Radial depletion of oxygen atoms in a batch wafer stack

1. The model and the result

Consider a stack of coaxial silicon wafers in a radical oxidation furnace. Oxygen atoms (O) are supplied to the space around the stack and enter the gap between two neighbouring wafers through its open rim. They diffuse inward, and the two wafer faces that bound the gap remove them along the way. The quantity sought is the atom density at each radius relative to its value at the wafer edge.

The wafers have radius R and thickness t and are stacked at pitch p. The spacing s is the clear gap between facing surfaces, s = p − t, and h = s/2 is the half-gap. The radius r is measured from the axis of the stack and the height z from the midplane of the gap, so the faces lie at z = +h and z = −h. The number density of O atoms in the gas is n(r, z). Its value next to a face is n_w(r), and its average over the height of the gap is n_av(r).

Five premises define the model.

P1. The gap is isothermal and in a steady state.

P2. The atoms are dilute in a carrier gas that is at rest within the gap. Their flux follows Fick's law, −D∇n, with a constant diffusion coefficient D. For this continuum description the mean free path is taken to be small compared with s.

P3. Atoms are neither created nor destroyed in the gas within the gap.

P4. Each face removes atoms at a net rate k·n_w per unit area. The coefficient k has the units of a velocity and is the same on both faces, at all radii and at all densities. It counts every way in which a face removes a free atom, whether by building it into the oxide or by recombining it into a molecule.

P5. On the rim, r = R, the density has a given value n_R, the same all around the circumference and over the height of the gap.

From these parameters we form one length and two pure numbers:

ℓ = √(D·s/(2k)),   φ = R/ℓ,   B = k·h/D.   (1)

The length ℓ is the depletion length. The number B is the Biot number of the half-gap: the diffusion resistance h/D divided by the surface resistance 1/k. Since ℓ² = D·h/k, the three are related by

B = (h/ℓ)² = (φ·s/(2R))².   (2)

"Small spacing" means B ≪ 1, that is, a half-gap small compared with ℓ. By (2), this limit is reached at any fixed φ by letting s/R go to zero. In this limit n_w and n_av merge into a single profile n(r), and

n(r)/n(R) = I₀(r/ℓ)/I₀(R/ℓ),   (3)

where I₀ is the modified Bessel function of the first kind and order zero. The centre-to-edge ratio is then

U = n(0)/n(R) = 1/I₀(φ).   (4)

Route 1 obtains (3) by counting atoms in a ring and solving an ordinary differential equation. Route 2 solves the diffusion problem in the whole volume of the gap, for any B, and then takes the limit.

2. Route 1: atom balance on a ring

Step 1. The radial flow.

Take a cylindrical surface of radius r that spans the gap. The number of atoms crossing it outward per unit time is the radial flux −D·∂n/∂r integrated over its area. The faces are flat and parallel, so the limits of the integral over z do not depend on r, and the derivative can be taken outside the integral:

Q(r) = −2πr·s·D·dn_av/dr.   (5)

A density that rises toward the rim makes Q negative, which describes an inward flow.

Step 2. The balance.

Now take the ring of gas between r and r + dr. It touches an area 2πr·dr of the upper wafer and an equal area of the lower wafer. By P1 and P3, the net flow into the ring equals the loss on these two areas:

Q(r) − Q(r + dr) = 2·(2πr·dr)·k·n_w.

Insert (5) and divide by 2πr·dr:

D·s·(1/r)·d/dr(r·dn_av/dr) = 2k·n_w.   (6)

The factor s on the left is the height of the channel that carries the atoms. The factor 2 on the right counts the faces that consume them.

Step 3. The closure.

Equation (6) contains two unknown functions, n_av and n_w. Route 1 closes it with one more premise: the density is uniform over the height of the gap, so that n_w = n_av = n(r). Then

d²n/dr² + (1/r)·dn/dr = (2k/(D·s))·n = n/ℓ².   (7)

The length ℓ has now appeared, and its meaning can be read from the balance. A column of gas of unit cross-section holds n·s atoms and loses 2k·n of them per unit time, so the lifetime of an atom in the gap is τ = s/(2k). Hence ℓ = √(D·τ) is the diffusion length belonging to that lifetime, and φ² = (R²/D)/τ compares the time for diffusion over the wafer radius with the lifetime.

Step 4. Solution by a power series.

Put ξ = r/ℓ and write n = f(ξ), with a prime for d/dξ. Equation (7) becomes

(ξ·f′)′ = ξ·f.   (8)

Try f = Σ cⱼ·ξ^j, summed over j = 0, 1, 2, … The left side of (8) is Σ j²·cⱼ·ξ^(j−1), and the right side is Σ cⱼ·ξ^(j+1). Matching equal powers of ξ gives

c₁ = 0,   j²·cⱼ = cⱼ₋₂ for j ≥ 2.

All odd coefficients therefore vanish. The even ones follow in turn: c₂ = c₀/4, c₄ = c₀/64, and in general c₂ⱼ = c₀/(4^j·(j!)²). With c₀ = 1 the sum is the series that defines I₀:

I₀(ξ) = Σ (ξ/2)^(2j)/(j!)² = 1 + ξ²/4 + ξ⁴/64 + …   (9)

The ratio of term j to the term before it is ξ²/(4j²), which tends to zero, so the series converges for every ξ. Its coefficients are positive, so I₀ rises steadily from I₀(0) = 1 as ξ increases.

Step 5. The conditions on the axis and at the rim.

Equation (8) is of second order and has a second solution. To find it, write f = I₀(ξ)·g(ξ). Substitution into (8) leaves (ξ·I₀²·g′)′ = 0, so that

g′ = C/(ξ·I₀(ξ)²)

with a constant C. Near the axis I₀ tends to 1 and g behaves as C·ln ξ, which is unbounded unless C = 0. The density on the axis is finite, so C = 0 and n is a constant multiple of I₀(r/ℓ). The rim value n(R) = n_R fixes the multiple:

n(r) = n_R·I₀(r/ℓ)/I₀(R/ℓ).

This is (3), and setting r = 0 gives (4).

Step 6. The mean density and the total consumption.

Write I₁ for the derivative of I₀. Integrating (8) from 0 to φ shows that the integral of ξ·I₀(ξ) over this range is φ·I₁(φ). The density averaged over the wafer area, divided by the rim density, is therefore

η = 2·I₁(φ)/(φ·I₀(φ)).   (10)

The two faces together consume 2k·πR²·η·n_R atoms per unit time, which equals 4πR·k·ℓ·n_R·I₁(φ)/I₀(φ). By (5), the flow inward through the rim is 2πR·(s·D/ℓ)·n_R·I₁(φ)/I₀(φ). The two agree because s·D/ℓ = 2k·ℓ, so the profile accounts for every atom that enters.

3. Route 2: mode expansion of the full diffusion field

This route starts again from P1 to P5. It uses neither the ring balance nor the closure, and it lets the density vary over the height of the gap.

Step 1. The boundary-value problem.

Let x and y be Cartesian coordinates in the wafer plane. With no sources or sinks in the gas, the steady density obeys Laplace's equation, and the consumption enters through the boundary conditions:

∂²n/∂x² + ∂²n/∂y² + ∂²n/∂z² = 0 in the gap,   (11)

−D·∂n/∂z = k·n at z = +h,   +D·∂n/∂z = k·n at z = −h,   (12)

together with n = n_R at r = R. The signs in (12) make the flux point out of the gas and into the wafer at both faces.

This problem has at most one solution. The difference δ of two solutions obeys (11) and (12) and vanishes on the rim. Green's first identity then gives

∫ |∇δ|² dV = −(k/D)·∫ δ² dA,

with the volume integral over the gap and the area integral over the two faces. The left side cannot be negative and the right side cannot be positive, so both vanish and δ = 0. Any field that we construct to meet all the conditions is thus the solution. The conditions are unchanged when z is replaced by −z, so the solution is even in z.

Step 2. The modes across the gap.

Look for even solutions of the product form F(x, y)·cos(βz/h), with a pure number β > 0. At either face, (12) requires D·(β/h)·sin β = k·cos β, or

β·tan β = B.   (13)

On each interval mπ < β < mπ + π/2, with m = 0, 1, 2, …, the left side rises steadily from zero to infinity, and between these intervals it is negative. There is thus one root βₘ in each interval. By the Sturm–Liouville theorem, the functions cos(βₘz/h) are mutually orthogonal on −h ≤ z ≤ h and form a complete set for even functions there.

The uniform rim density can therefore be expanded in them:

1 = Σ Aₘ·cos(βₘz/h),   Aₘ = 2·sin βₘ/(βₘ + sin βₘ·cos βₘ).   (14)

Each coefficient is the integral of the cosine over the gap, 2h·sin βₘ/βₘ, divided by the integral of its square, h·(1 + sin βₘ·cos βₘ/βₘ). By (13), |sin βₘ| ≤ B/βₘ and sin βₘ·cos βₘ > 0, so |Aₘ| ≤ 2B/βₘ². The series therefore converges uniformly and holds at the faces too.

Step 3. The factor in the wafer plane.

For mode m, equation (11) requires

∂²F/∂x² + ∂²F/∂y² = q²·F,   q = βₘ/h.   (15)

One solution is exp(q·x), a density that grows exponentially along the x axis. The equation has no preferred direction in the plane, so exp(q·(x·cos ψ + y·sin ψ)) is a solution for any angle ψ. It is also linear, so the average of these solutions over all ψ is a solution as well.

With x = r·cos θ and y = r·sin θ, the exponent is q·r·cos(ψ − θ). An average over a full turn of ψ does not depend on θ, and so

F(r) = (1/(2π))·∫ exp(q·r·cos ψ) dψ, with ψ from 0 to 2π.   (16)

This function has circular symmetry and is finite on the axis by construction. To identify it, expand the exponential. Odd powers of cos ψ average to zero, and the power 2j averages to (2j)!/(4^j·(j!)²). The factor (2j)! cancels the one in the exponential series, leaving

F(r) = Σ (q·r/2)^(2j)/(j!)² = I₀(q·r).

Step 4. Assembling the solution.

Scale each in-plane factor to unity at the rim:

Gₘ(r) = I₀(βₘr/h)/I₀(βₘR/h).

Since I₀ is positive and increasing, 0 < Gₘ ≤ 1 within the gap. The sum

n(r, z) = n_R·Σ Aₘ·Gₘ(r)·cos(βₘz/h)   (17)

obeys (11) and (12) term by term, and by (14) it equals n_R at the rim. It is therefore the solution, for any B and any ratio s/R.

Setting z = h in (17) gives the density at the face, and averaging over z gives the gap average:

n_w/n_R = Σ uₘ·Gₘ(r),   n_av/n_R = Σ wₘ·Gₘ(r).   (18)

The weights are uₘ = Aₘ·cos βₘ and wₘ = Aₘ·sin βₘ/βₘ. Equation (13) gives sin²βₘ = B²/(βₘ² + B²) and sin βₘ·cos βₘ = B·βₘ/(βₘ² + B²), which turn them into

uₘ = 2B/(βₘ² + B² + B),   wₘ = B·uₘ/βₘ².   (19)

All the weights are positive. Each set adds up to 1, as follows from putting r = R in (18).

Step 5. A bound on the higher modes.

For m ≥ 1 we have βₘ > mπ, so uₘ < 2B/(mπ)² and wₘ < 2B²/(mπ)⁴. The sums of 1/m² and 1/m⁴ over m ≥ 1 are π²/6 and π⁴/90. The higher modes together thus carry a weight below B/3 at the face and below B²/45 in the gap average.

Because the weights add up to 1, the difference n_w/n_R − G₀ equals the sum of uₘ·(Gₘ − G₀) over m ≥ 1, and likewise for n_av with wₘ. No difference Gₘ − G₀ exceeds 1 in magnitude. At every radius, therefore,

|n_w/n_R − G₀(r)| < B/3,   |n_av/n_R − G₀(r)| < B²/45.   (20)

As B goes to zero, the face density and the gap average both approach the profile of the lowest mode.

Step 6. The decay length of the lowest mode.

Write G₀(r) = I₀(r/ℓ₀)/I₀(R/ℓ₀), with ℓ₀ = h/β₀. Since tan β₀ > β₀, equation (13) gives β₀² < B, so a small B makes β₀ small. Invert (13) and expand the cotangent:

1/B = cot β₀/β₀ = 1/β₀² − 1/3 + O(β₀²).

Here O(…) denotes a remainder of the stated order. Multiply by h² and use h²/B = D·s/(2k) = ℓ²:

ℓ₀² = ℓ² + s²/12 + O(B·h²),   ℓ₀ = ℓ·(1 + B/6 + O(B²)).   (21)

Now let B go to zero at fixed R and ℓ. By (21), ℓ₀ tends to ℓ, and by (20) both n_w/n_R and n_av/n_R tend to G₀. Their common limit is

n(r)/n_R = I₀(r/ℓ)/I₀(R/ℓ),   ℓ = √(D·s/(2k)).

This is (3) again.

Step 7. The first correction at the wafer centre.

On the axis the higher modes add less than (B/3)/I₀(πR/h) to n_w/n_R. Since R/h = φ/√B, this vanishes faster than any power of B at fixed φ. The lowest mode contributes u₀/I₀(R/ℓ₀).

Equation (21) gives β₀² = B − B²/3 + O(B³), and (19) then gives u₀ = 1 − B/3 + O(B²). Also R/ℓ₀ = φ·(1 − B/6 + O(B²)). Expanding I₀ about φ yields

n_w(0)/n_R = (1/I₀(φ))·[1 + B·(φ·I₁(φ)/(6·I₀(φ)) − 1/3) + O(B²)].   (22)

The positive term in the correction comes from the longer decay length, and the negative term from the weight that the lowest mode gives up to the higher ones.

4. A stack of 200 mm wafers

Take wafers of 200 mm diameter at a pitch of 5 mm and a temperature of 850 °C, or 1123 K. Three further parameters are assumed for the model: a wafer thickness of 0.75 mm, a diffusion coefficient D = 1000 cm²/s, and a probability γ = 0.0001 that an atom striking a face is removed. The numbers below belong to this model.

To convert γ to k, take the atoms next to a face to have a Maxwell velocity distribution at temperature T. They strike unit area at the rate n_w·v/4, where v is their mean speed, so

k = γ·v/4,   v = √(8·k_B·T/(π·M)).

Here k_B is Boltzmann's constant and M = 16 amu is the mass of the atom. This gives v = 1219 m/s and k = 3.05 cm/s.

The clear gap is s = 4.25 mm. A mean free path λ defined by the kinetic relation D = λ·v/3 is 0.25 mm, less than a tenth of the gap, in keeping with P2. The lifetime of an atom in the gap is τ = 69.7 ms, and (1) gives

ℓ = 83.5 mm,   φ = 1.20,   B = 6.48 × 10⁻⁴.

The profile (3) has these values:

r (mm)     n(r)/n(R)
0          0.718
25         0.735
50         0.784
75         0.871
100        1

The centre sees 28.2 % fewer atoms per unit volume than the edge. By (10), the mean over the wafer is η = 0.855 of the edge density.

To compare the routes, solve (13) numerically and evaluate (18) on the axis. Route 2 gives n_w(0)/n_R = 0.71827, with no contribution from the higher modes at this number of digits. Route 1 gives 0.71838. The Route 2 value is lower by a fraction 1.5 × 10⁻⁴, and the first-order term in (22) predicts 1.5 × 10⁻⁴.

To connect the profile with oxide thickness, add the premise that a fixed fraction of the atoms removed at a face is built into oxide of uniform density. With k constant during the step, the thickness added is proportional to n_w. Under that premise U is also the centre-to-edge ratio of the added thickness.

5. Scaling and a uniformity target

By (4), the geometry, the transport and the surface loss affect U through the single combination

φ² = 2k·R²/(D·s).   (23)

For small φ, the series (9) gives 1 − U = φ²/4 + O(φ⁴), so the leading centre deficit is k·R²/(2D·s). At any φ, doubling k has the same effect as halving D or halving the clear gap. The following cases each start from the model of Section 4 and change the quantities named.

Reference case: ℓ = 83.5 mm, φ = 1.20, U = 0.718
Pitch 10 mm: ℓ = 123 mm, φ = 0.812, U = 0.853
D halved: ℓ = 59.0 mm, φ = 1.69, U = 0.539
γ divided by 10: ℓ = 264 mm, φ = 0.379, U = 0.965
γ multiplied by 10: ℓ = 26.4 mm, φ = 3.79, U = 0.106
Diameter 300 mm: ℓ = 83.5 mm, φ = 1.80, U = 0.504
Diameter 300 mm and gap 9.56 mm: ℓ = 125 mm, φ = 1.20, U = 0.718

B is below 1/100 in every case. The last case has the same uniformity as the first because its gap has been scaled with R², which holds (23) fixed.

The density stays nearly flat across the wafer when ℓ is well above R, and it falls steeply inward from the rim when ℓ is well below R. The curves show the profile (3) for the five cases with 200 mm wafers, each changing at most one quantity of the model of Section 4. Each meets the axis with zero slope at its value of U, which ranges from 0.965 for the smallest loss probability to 0.106 for the largest.

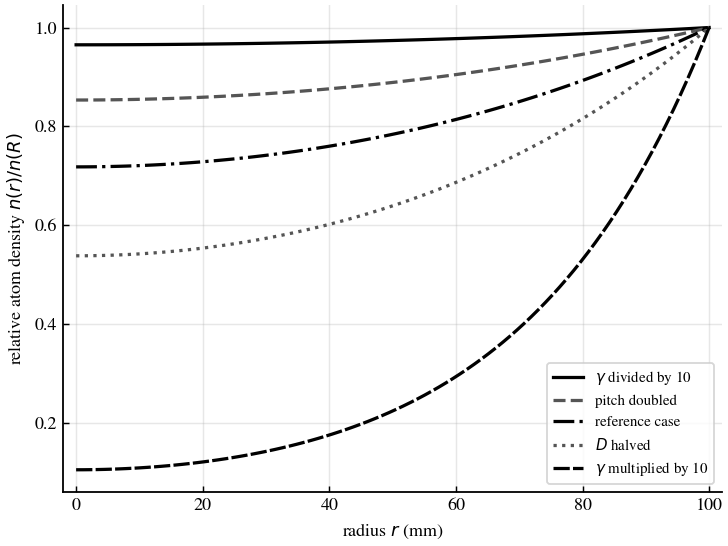

U falls steadily as φ rises, so a lower limit on U is an upper limit on φ. Let the target be U ≥ 0.95. Solving I₀(φ) = 1/U at this value gives φ_max = 0.456, and (23) turns the target into

s ≥ 2k·R²/(D·φ_max²).

For the 200 mm model stack this requires a gap of at least 29.3 mm, or a pitch of 30.1 mm. At that gap B = 0.0045, so the spacing is still small in the sense of (2). To meet the same target at the original pitch, the loss probability must be no greater than 1.4 × 10⁻⁵.

6. What each route assumes

Common ground.

Both routes rest on P1 to P5: a steady isothermal gap, diffusion through gas at rest, no reactions in the gas, a first-order loss at the faces and a given rim density. Their agreement therefore checks the mathematics within these premises. The equations of both are linear in n, so n_R cancels from the ratio. Within the model, a stronger atom supply raises the density everywhere by the same factor and leaves U unchanged.

Route 1.

Route 1 adds the closure n_w = n_av. The ring balance (6) holds for any B, and the closure is the one approximation made on the way from (6) to (3). Route 1 does not calculate the variation of n with z, so it takes the closure as a premise and supplies no estimate of its error. It also takes the density to have circular symmetry and to be finite on the axis.

In return, Route 1 needs less than P4 and P5 provide. It uses the rim density through its gap average, so its dependence on z does not enter. It also does not need equal faces. If the front of one wafer has the loss velocity k₁ and the back of its neighbour has k₂, the ring loses (k₁ + k₂)·n per unit area under the same closure. Equation (3) then holds with ℓ = √(D·s/(k₁ + k₂)). Making one of two equal faces inert lengthens ℓ by a factor √2.

Route 2.

Route 2 needs no closure, and (17) holds for any B. It uses P4 and P5 in full. A k that is independent of position and density allows the separation into modes, equal faces allow the restriction to even modes, and the uniform rim density fixes the coefficients Aₘ. A different rim profile, still even in z, would change the Aₘ but leave the roots βₘ, and hence ℓ₀, unchanged.

The small-spacing condition enters Route 2 at the end, as the limit B → 0, with the errors given by (20), (21) and (22). Route 2 thereby also tests the closure of Route 1. By (19), the ratio of face density to gap average in the lowest mode is

u₀/w₀ = β₀²/B = 1 − B/3 + O(B²).

Numerical roots of (13) show how this ratio, the decay length and the weight of the lowest mode depart from their small-spacing values:

B = 0.01: u₀/w₀ = 0.997, ℓ₀/ℓ = 1.002, u₀ = 0.997
B = 0.1: u₀/w₀ = 0.968, ℓ₀/ℓ = 1.017, u₀ = 0.967
B = 1: u₀/w₀ = 0.740, ℓ₀/ℓ = 1.162, u₀ = 0.730
B = 10: u₀/w₀ = 0.204, ℓ₀/ℓ = 2.213, u₀ = 0.179

Since β₀² < B, the decay length ℓ₀ exceeds ℓ at every B. When k grows without limit at fixed D and s, β₀ tends to π/2 and ℓ₀ tends to s/π, whereas ℓ tends to zero. The decay length is then set by the gap and no longer by the surface loss.

At finite B, the profiles (18), written as functions of r/R, depend on two numbers, φ and B. In the limit B → 0 the second drops out, the two routes coincide, and the centre-to-edge uniformity is set by R/ℓ alone.